# How does the light from multiply excited Gd$^{22+}$ respond to a change?

## The model

Gd$^{22+}$ has 42 electrons. Assume that 36 fill closed shells and $M$ = 6 are active, each moving independently between a 4d and a 4f level, without Pauli blocking. Assume a spacing $E$ = 180 eV and an upper-to-lower ratio of statistical weights $g$ = 1.4. Every excited electron radiates at the same rate $A$ and in-band energy $E$. The plasma is steady and optically thin, with Maxwellian electrons at $\theta=k_BT_e$ = 100 eV. The ion's charge is held fixed. All numbers below belong to this model.

Collisions de-excite an electron at a rate $\Gamma$, proportional to the electron density. By detailed balance they excite it at the rate $\Gamma g e^{-E/\theta}$. The excitation probability $p$ therefore obeys $(1-p)\Gamma g e^{-E/\theta}=p(\Gamma+A)$, or

$$x\equiv\frac{p}{1-p}=\frac{g\,e^{-E/\theta}}{1+r},\qquad r=\frac{A}{\Gamma}.$$

Start from the dense limit, $r\to0$.

**Predict: do multiply excited ions supply more or less of the light than their share of the population?**

More, because an ion with $k$ excitations radiates the power $kAE$. Its probability is $P_k=\binom Mk p^k(1-p)^{M-k}$, and the mean power per ion is $MpAE$. The emitted fraction is thus

$$f_k=\frac{kP_k}{Mp}=\binom{M-1}{k-1}p^{k-1}(1-p)^{M-k}.$$

Singly excited states give $f_1=(1-p)^{M-1}$, leaving the multiply excited share

$$S=1-f_1=1-(1+x)^{-(M-1)}.$$

Here $p$ = 0.188 and $S$ = 64.7 %, emitted by 31.5 % of the ions.

## First the signs

**Predict how $S$ responds to each change, made alone.**

1. Heat the electrons to 110 eV.
2. Widen the spacing to 200 eV.
3. Lower the density until $r$ = 1.
4. Add one active electron (Gd$^{21+}$, with the same $E$ and $g$).
5. Double $A$ in the dense limit.

$S$ is the probability that a radiating electron has at least one excited companion. Heating raises $p$ and hence $S$. A wider spacing lowers both. So does lower density, since radiation then competes with collisions. An extra electron is another possible companion and raises $S$. Doubling $A$ doubles the power but leaves $p$ and $S$ unchanged.

## Then the sizes

**Predict: can one coefficient estimate changes 1 to 3?**

Yes, because each acts through $x$ alone. Using $dp/d\ln x=p(1-p)$,

$$\Delta S\approx K\,\Delta\ln x,\qquad K=\frac{dS}{d\ln x}=(M-1)\,p\,f_1,$$

with $K$ = 0.332 at the starting point and $\Delta\ln x=-\Delta(E/\theta)-\Delta\ln(1+r)$. Change 4 multiplies $f_1$ by $1-p$, so $\Delta S=pf_1$ without linearising.

**Work out your estimates, then compare them with the full formula for $S$.** Differences are in percentage points.

| Change | $\Delta\ln x$ | Predicted $\Delta S$ | Calculated $\Delta S$ | New $S$ (%) |
|---|---|---|---|---|
| 1. Hotter | 0.164 | 5.4 | 5.4 | 70.0 |
| 2. Wider spacing | −0.200 | -6.6 | -6.7 | 58.0 |
| 3. Less dense | −0.693 | -23.0 | -22.5 | 42.2 |
| 4. Extra electron | 0 | 6.6 | 6.6 | 71.3 |
| 5. Faster decay | 0 | 0 | 0 | 64.7 |

**Predict: why does the linear estimate hold up even when $x$ is halved?**

The curvature is $d^2S/d(\ln x)^2=K(1-Mp)$. With $Mp$ = 1.13, the starting point lies near the inflection at $Mp=1$.

**Predict: must the dense plasma be heated or cooled for singly excited states to give half the light?**

Cooled, since $f_1$ starts below one half. Setting $f_1=1/2$ gives

$$\theta_{1/2}=\frac{E}{\ln\left[g/\left(2^{1/(M-1)}-1\right)\right]},$$

which is 80.3 eV. Above this temperature, multiply excited states supply most of the model's in-band emission.

The dense-limit curve of $S$ against $\theta$ rises through one half at $\theta_{1/2}$, well before the multiply excited share of the population does; both are drawn for $M$ = 6, $E$ = 180 eV and $g$ = 1.4. The other curves each make one change. An extra electron moves the crossing to a lower temperature, while a wider spacing ($E$ = 200 eV) or a lower density ($r$ = 1) moves it to a higher one.

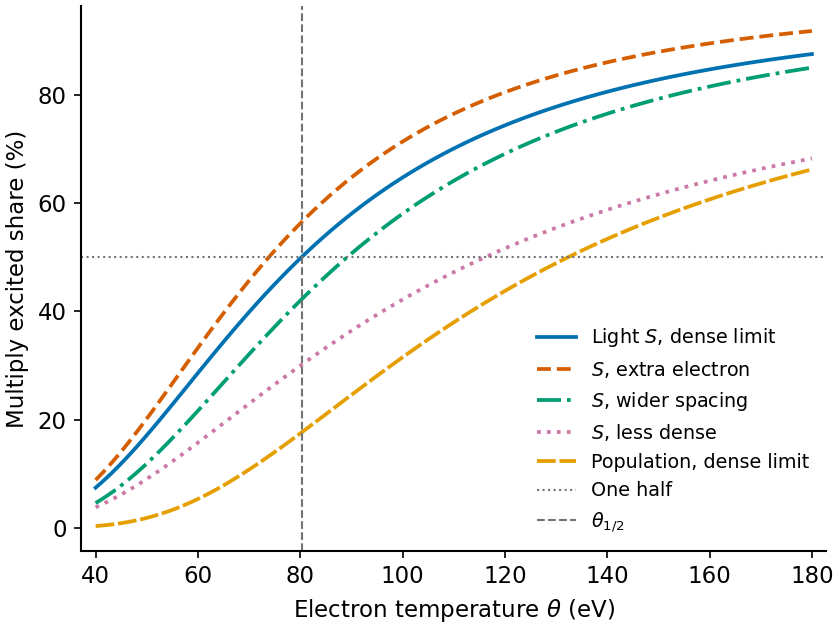

